MP3 ENERGY: MARGIN COMMENTS ON TWO LADDERS AND A RING

1. Beside "H = F + V": what the symbols mean

The spin orbitals are orthonormal, finite in number, and canonical Hartree-Fock orbitals of a determinant Φ. Indices i, j, k, l, m, n label occupied orbitals, a, b, c, d, e virtual ones, and p, q, r, s any. The operator p† creates an electron in p, and p removes it. For a symmetric pair interaction v,

<pq||rs> = <pq|rs> − <pq|sr>, <pq|rs> = ∫∫ φp*(1) φq*(2) v(1,2) φr(1) φs(2).

The Hamiltonian and its zeroth-order part are

H = Σ h_pq p†q + ¼ Σ <pq||rs> p†q†s r, F = Σ ε_p p†p.

Every sum runs freely over all its indices. All ε_i + ε_j − ε_a − ε_b are assumed negative, and Φ is a nondegenerate eigenstate of F with eigenvalue E(0) = Σ ε_i.

2. Beside "E(3) = <Ψ1|V − E(1)|Ψ1>": why Ψ2 drops out

Expand the eigenvalue equation of F + λV in λ, with <Φ|Ψ1> = <Φ|Ψ2> = 0. The first two orders read

(F − E(0)) Ψ1 = −(V − E(1)) Φ
(F − E(0)) Ψ2 = −(V − E(1)) Ψ1 + E(2) Φ.

Projecting the third order on Φ gives E(3) = <Φ|V|Ψ2>. Since <Φ|Ψ2> = 0, V may be replaced by V − E(1). The first equation then moves the operator onto Ψ1, and the second removes Ψ2:

E(3) = −<Ψ1|F − E(0)|Ψ2> = <Ψ1|V − E(1)|Ψ1> − E(2)<Ψ1|Φ>.

The last term is zero.

3. Beside "V − E(1)": the one-body part cancels

Let N[...] denote normal order relative to Φ. Wick's theorem gives

¼ Σ <pq||rs> p†q†s r = W + Σ_pq Σ_i <pi||qi> N[p†q] + ½ Σ_ij <ij||ij>,
W = ¼ Σ <pq||rs> N[p†q†s r].

The four single contractions are equal by antisymmetry, which turns ¼ into 1; the two double contractions turn it into ½. Adding h produces the Fock matrix h_pq + Σ_i <pi||qi> = ε_p δ_pq. Hence H = <Φ|H|Φ> + Σ ε_p N[p†p] + W, while F = E(0) + Σ ε_p N[p†p]. Their difference is V = E(1) + W, so V − E(1) = W.

4. Beside "Ψ1 contains doubles": where t comes from

Define Φ_ij^ab = a†b†j i Φ. A normal-ordered product acting on Φ survives if p, q are virtual and r, s occupied; otherwise one of its factors destroys Φ. Thus

WΦ = ¼ Σ <ab||ij> Φ_ij^ab.

Because F − E(0) multiplies Φ_ij^ab by ε_a + ε_b − ε_i − ε_j, the first-order equation gives

Ψ1 = ¼ Σ t_ij^ab Φ_ij^ab, t_ij^ab = <ab||ij> / (ε_i + ε_j − ε_a − ε_b).

5. Beside "project on Ψ1": a rule that saves permutation operators

Let X = ¼ Σ r_ij^ab Φ_ij^ab, where r need not be antisymmetric. The overlap of two doubles consists of four signed products of Kronecker deltas. The antisymmetry of t absorbs each sign, so the four contributions are equal and

<Ψ1|X> = 4 · (1/16) Σ (t_ij^ab)* r_ij^ab = ¼ Σ (t_ij^ab)* r_ij^ab.

The parts of W that change the number of particle-hole pairs lead out of the doubles and have no overlap with Ψ1. Three parts remain.

6. Beside the first 1/8: the particle ladder

This part is ¼ Σ <ab||cd> a†b†d c. Acting on a pair of virtual electrons e†f† (f is virtual too), d c leaves δ_ce δ_df − δ_cf δ_de. Both terms contribute equally after multiplication by t and <ab||cd>. Therefore

r_ij^ab = ½ Σ_cd <ab||cd> t_ij^cd,

and comment 5 turns ½ into 1/8.

7. Beside the second 1/8: the hole ladder keeps its plus sign

Normal order moves one pair of operators past another, an even permutation:

¼ Σ <kl||ij> N[k†l†j i] = ¼ Σ <kl||ij> j i k†l†.

Acting on the holes n m Φ, k†l† leaves δ_km δ_ln − δ_kn δ_lm. Again the two terms are equal, so

r_ij^ab = ½ Σ_kl <kl||ij> t_kl^ab,

and the prefactor is again 1/8.

8. Beside the ring: why its prefactor is 1

One occupied and one virtual label can be placed in two ways among p, q and in two ways among r, s. The four terms are equal and cancel the ¼:

Σ <kb||cj> N[k†b†j c] = Σ <kb||cj> (b†c)(j k†).

The sign is positive because the rearrangement is even. The factor b†c replaces particle c by b in place; j k† replaces hole k by j in place. Either of two particles and either of two holes can be replaced, giving four equal contributions, which cancel the ¼ in Ψ1. The result is Σ <kb||cj> t_ik^ac Φ_ij^ab. In the form used in comment 5,

r_ij^ab = 4 Σ_kc <kb||cj> t_ik^ac.

The remaining ¼ cancels the 4.

9. The assembled result

E(3) = (1/8) Σ (t_ij^ab)* <ab||cd> t_ij^cd
     + (1/8) Σ (t_ij^ab)* <kl||ij> t_kl^ab
     + Σ (t_ij^ab)* <kb||cj> t_ik^ac.

For real orbitals the stars can be dropped.

10. Beside "O²V⁴": what is being counted

With O occupied and V virtual spin orbitals, direct summation over dense arrays visits O²V⁴, O⁴V² and O³V³ index sets, in the order of the three terms. For V > O the first count is the largest, exceeding the ring's by V/O. This is a count of operations; the size of each energy term is a separate question.

11. Beside "dilute gas": a model in which all three terms can be summed

Take two electrons of opposite spin per periodic cube of side L, both with zero momentum. The basis contains plane waves with momentum 2πħn/L, where n is an integer vector whose components do not exceed M in magnitude. The assumed interaction is g δ(r1 − r2). Put u = g/L³ and κ = ħ²(2π/L)²/(2m*), with m* the effective mass. If momentum is conserved,

<pq||rs> = u η_pq η_rs,

where η depends on the two spins: η_↑↓ = 1, η_↓↑ = −1, and η = 0 for equal spins. Otherwise the integral vanishes.

The mean field adds u to every orbital energy and drops out of the denominators. For final momenta n and −n,

t_ij^ab = τ_n η_ab η_ij, τ_n = −x/n², x = u/(2κ).

Let S1 = Σ 1/n² and S2 = Σ 1/n⁴ over the nonzero n. In each ladder the spin sum is 2 · 2 · 2 = 8, cancelling 1/8. In the ring, the sums over the spins of i and a give δ_jk and δ_bc, leaving Σ η_jb η_bj = −2. Consequently

particle ladder = u x² S1²
hole ladder = u x² S2
ring = −2 u x² S2
E(3) = u x² (S1² − S2).

A direct check uses the pair determinants. Between different doubles, H has the element u. On the diagonal, V − E(1) gives u − 2u + u = 0. The double sum therefore omits its diagonal, which is S1² − S2.

12. Beside "the ladder dominates": a lower bound that grows with M

The vectors n whose largest component has magnitude s number (2s + 1)³ − (2s − 1)³ = 24s² + 2, and each has n² ≤ 3s². Each such layer adds more than 8 to S1, so S1 > 8M. Since n² ≥ 1, S2 ≤ S1. Hence

particle ladder / |ring| = S1²/(2 S2) ≥ S1/2 > 4M.

At a fixed largest momentum component, M is proportional to L, while the density is 2/L³. Diluting this model thus raises the lower bound as density to the power −1/3.

The full ratio S1²/(2 S2) is compared with its lower bound 4M for M = 1 to 4; u, L and m* cancel from both. The ratio lies above the bound at every M and draws away from it, rising from 10.9 at M = 1 to 128 at M = 4, where the bound is only 16.

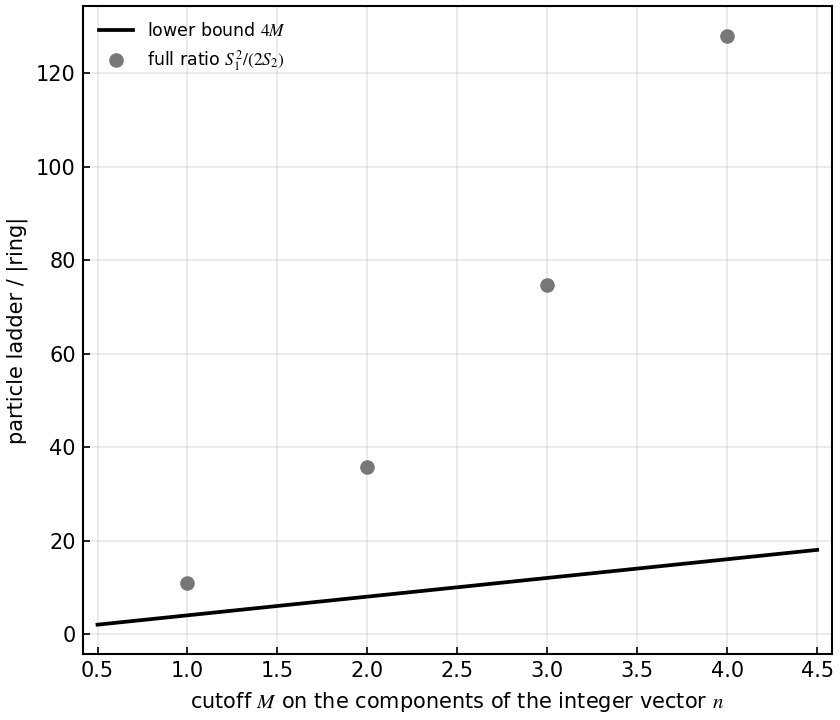

13. Numbers for a lightly doped semiconductor model

Assume L = 20 nm, m* = 0.3 electron masses, u = 0.1 meV and M = 4. The density is 2.50 × 10¹⁷ cm⁻³, κ = 12.5 meV and x = 0.00399. The basis has 728 nonzero momenta, hence V = 1456 and O = 2. The sums are S1 = 60.3 and S2 = 14.2.

Particle ladder: 0.00579 meV
Hole ladder: 2.26 × 10⁻⁵ meV
Ring: −4.53 × 10⁻⁵ meV
E(3): 0.00577 meV per cell

The particle ladder is 128 times the ring in magnitude. These energies belong to the assumed contact model and its finite basis. Here momentum conservation and the constant u reduce the particle ladder to the square of one sum, so the dense O²V⁴ loop is unnecessary.